# Can I recover a beam current from the Coulomb energy changes of its electrons?

A pencil beam of electrons, accelerated through $V=$ 1 kV, drifts over $L=$ 1 mm. I have results of a frozen-position calculation of the energy change $W$ for $N=$ 10000 electrons, each with an independent random arrangement of neighbours. The values are made up for this exercise and rounded as data would be.

| Quantity | Condition | Value |
|---|---|---|
| $C_1$, sample mean of $\cos k_1W$ | $k_1=$ 100 meV⁻¹ | 0.731 |
| $C_2$, sample mean of $\cos k_2W$ | $k_2=$ 1000 meV⁻¹ | 0.364 |
| Number with $\lvert W\rvert>x$ | $x=$ 1 meV | 241 |

The rms of $W$ jumps from batch to batch, so I cannot use it as a width. Can I still infer the shape of the distribution and the current, with error bars?

## Answer

Yes. The two cosine averages give a shape index and an energy scale, the scale gives the current, and the count checks the result.

### The forward model

Take nonrelativistic electrons of mass $m$ and charge $-e$, moving at $v=\sqrt{2eV/m}$ on an infinite line. Their positions form a Poisson process of density $q=I/(ev)$, where $I$ is the magnitude of the current. Unscreened Coulomb forces from the whole line, including the parts beyond the drift, act for the time $T=L/v$, with the separations frozen.

A force $F$ along the beam changes the momentum by $FT$. To first order in that change, the laboratory energy changes by $vFT=FL$. A neighbour ahead, at $z>0$, pushes backwards, so

$$W=-A\sum_i\frac{\operatorname{sgn}z_i}{z_i^2},\qquad A=\frac{e^2L}{4\pi\varepsilon_0}.$$

Seen from one electron, the others are again a Poisson process of density $q$ (Slivnyak's theorem). Each cell $dz$ is occupied independently with probability $q\,dz$, so the characteristic function $\varphi(k)=\langle e^{ikW}\rangle$ is a product over cells. Pairing $z$ with $-z$ gives

$$\ln\varphi=-2q\int_0^\infty\left(1-\cos\frac{kA}{z^2}\right)dz=-q\sqrt{A|k|}\int_0^\infty\frac{1-\cos t}{t^{3/2}}\,dt,$$

with $t=|k|A/z^2$. Integration by parts turns the last integral into the Fresnel integral $2\int_0^\infty t^{-1/2}\sin t\,dt=\sqrt{2\pi}$. Hence

$$\boxed{\varphi(k)=e^{-\sqrt{w|k|}},\qquad w=2\pi Aq^2=\frac{mI^2L}{4\varepsilon_0eV}.}$$

This is the symmetric stable law $\exp[-(w|k|)^\alpha]$ with index $\alpha=1/2$. It contains the single combination $I^2L/V$, so finding $I$ requires knowing $L$ and $V$.

### Why the rms fails

Fourier inversion gives the probability that $|W|>x$:

$$P(x)=\frac2\pi\int_0^\infty[1-\varphi(k)]\frac{\sin kx}{k}\,dk.$$

Write the sine as the imaginary part of $e^{ikx}$ and rotate the contour to $k=iu^2/x$:

$$P(x)=\frac4\pi\int_0^\infty e^{-u^2-bu}\,\frac{\sin bu}{u}\,du,\qquad b=\sqrt{\frac{w}{2x}}.$$

For $x\gg w$ this tends to $\sqrt{2w/(\pi x)}$. Thus $\langle|W|\rangle=\int_0^\infty P\,dx$ diverges in the model, and so does $\langle W^2\rangle$. The cosine is bounded, so its sample mean has a finite variance.

### Inverting the data

Each $C_j$ estimates $\varphi(k_j)$. Define $s_j=-\ln C_j$, giving $s_1=$ 0.313 and $s_2=$ 1.011. Leaving the index free at first, $s_j=(wk_j)^\alpha$ yields

$$\alpha=\frac{\ln(s_2/s_1)}{\ln(k_2/k_1)},$$

which is 0.509. Now fix $\alpha=1/2$ and use the second reading:

$$w=\frac{s_2^2}{k_2},\qquad I=s_2\sqrt{\frac{4\varepsilon_0eV}{mLk_2}}.$$

The scale is $w=$ 1.02 × 10⁻⁶ eV and the current is 1.01 nA, corresponding to a mean spacing $1/q$ of 2.98 mm.

### How the errors carry through

Both averages use the same electrons, so they are correlated. The product formula for cosines gives, for $N$ independent samples,

$$\operatorname{Cov}(C_i,C_j)=\frac1N\left[\frac{\varphi(k_i+k_j)+\varphi(k_i-k_j)}2-\varphi(k_i)\varphi(k_j)\right].$$

With the fitted $\varphi$, the standard errors of $C_1$ and $C_2$ are 0.0054 and 0.0070, with correlation coefficient 0.27. Rounding contributes at most 0.0005, less than a tenth of either error.

To first order, $\delta s_j/s_j=-\delta C_j/(C_js_j)$. The relative errors of the $s_j$ therefore have covariance

$$R_{ij}=\frac{\operatorname{Cov}(C_i,C_j)}{C_iC_js_is_j}.$$

Differentiating the inversion formulas gives

$$\sigma_\alpha=\frac{\sqrt{R_{11}+R_{22}-2R_{12}}}{\ln(k_2/k_1)},\qquad \frac{\sigma_I}{I}=\sqrt{R_{22}},\qquad \frac{\sigma_w}{w}=2\sqrt{R_{22}}.$$

So $\sigma_\alpha=$ 0.011, and the fitted index lies within one standard error of $1/2$. The current is uncertain by 1.9% and the scale by 3.8%. Using $C_1$ instead would give the larger current error of 2.4%. Errors in the voltage and length, taken as zero here, would add $\tfrac12(\delta V/V-\delta L/L)$ to $\delta I/I$.

Only the slowly falling curve with $\alpha=1/2$ meets both readings when the stable law $\varphi(k)=\exp[-(wk)^\alpha]$ is plotted for three indices, each with its scale chosen to reproduce $C_2$. At $k_1$ it gives 0.726, within one standard error of your 0.731, whereas a Lorentzian distribution of $W$ would give 0.904 and a Gaussian 0.990.

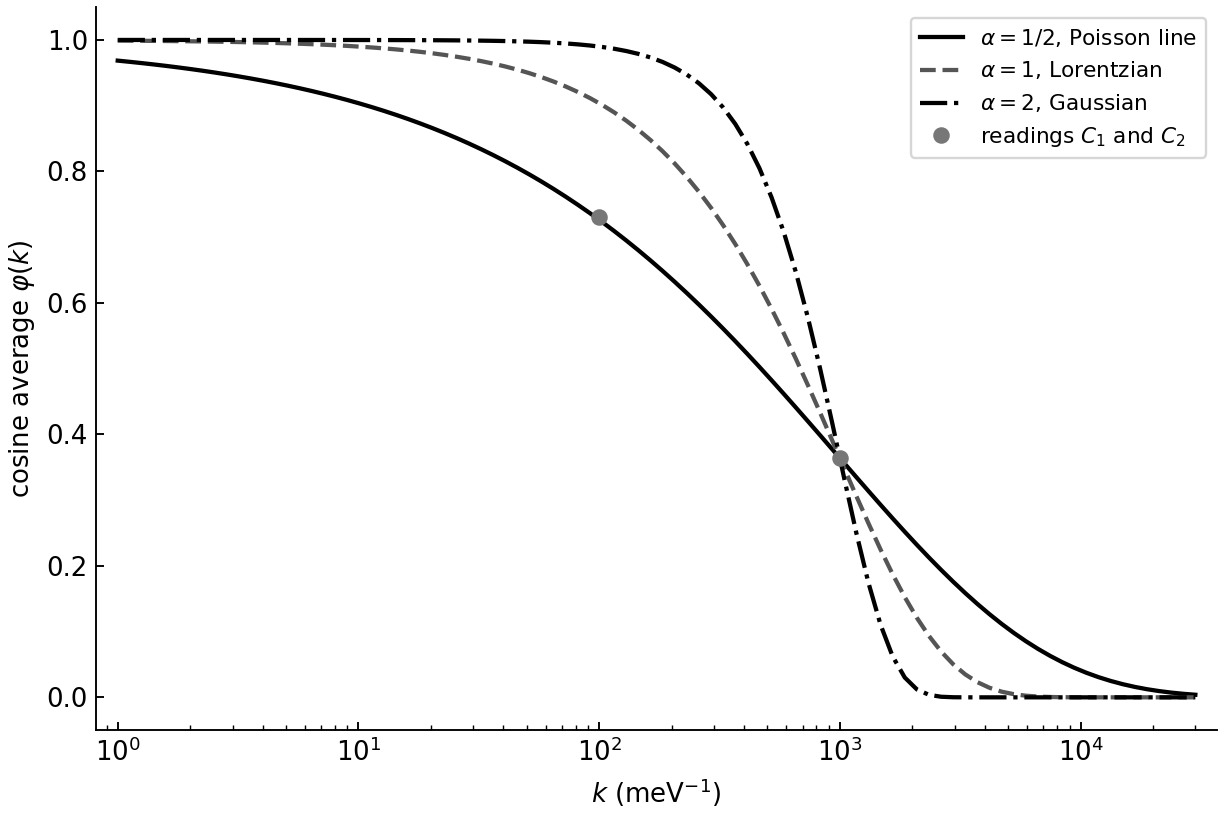

For a single reading at general $s=\sqrt{wk}$, the same formulas give

$$\frac{\sigma_I}{I}=\frac{g(s)}{\sqrt N},\qquad g(s)=\frac{e^s}{s}\sqrt{\frac{1+e^{-\sqrt2\,s}}2-e^{-2s}}.$$

The minimum is $g=$ 1.88 at $s=$ 0.87. Your $k_2$ gives 1.90, so another choice of $k$ would reduce the error by less than one part in fifty.

### Two checks

The count was not used in the fit. With the inferred $w$, the integral for $P(x)$ predicts $NP=$ 252 electrons beyond your threshold, with binomial scatter $\sqrt{NP(1-P)}=$ 16. Your 241 lies within that scatter.

To check the frozen premise, take a single neighbour producing $|W|=x$. It sits at $z=\sqrt{A/x}$, or 0.038 mm. Each electron of the pair feels a force $x/L$, so to first order their gap grows by

$$\delta z=\frac{x}{L}\frac{T^2}{m}=\frac{xL}{2eV}.$$

Here $\delta z/z=$ 1.3 × 10⁻⁵, and this ratio falls as $z^{-3}$ for more distant neighbours.

For a frozen, unscreened Poisson line, your data therefore give **an index of 0.509 ± 0.011** and, with the index fixed at $1/2$, **a current of 1.01 ± 0.02 nA**, each with one standard error.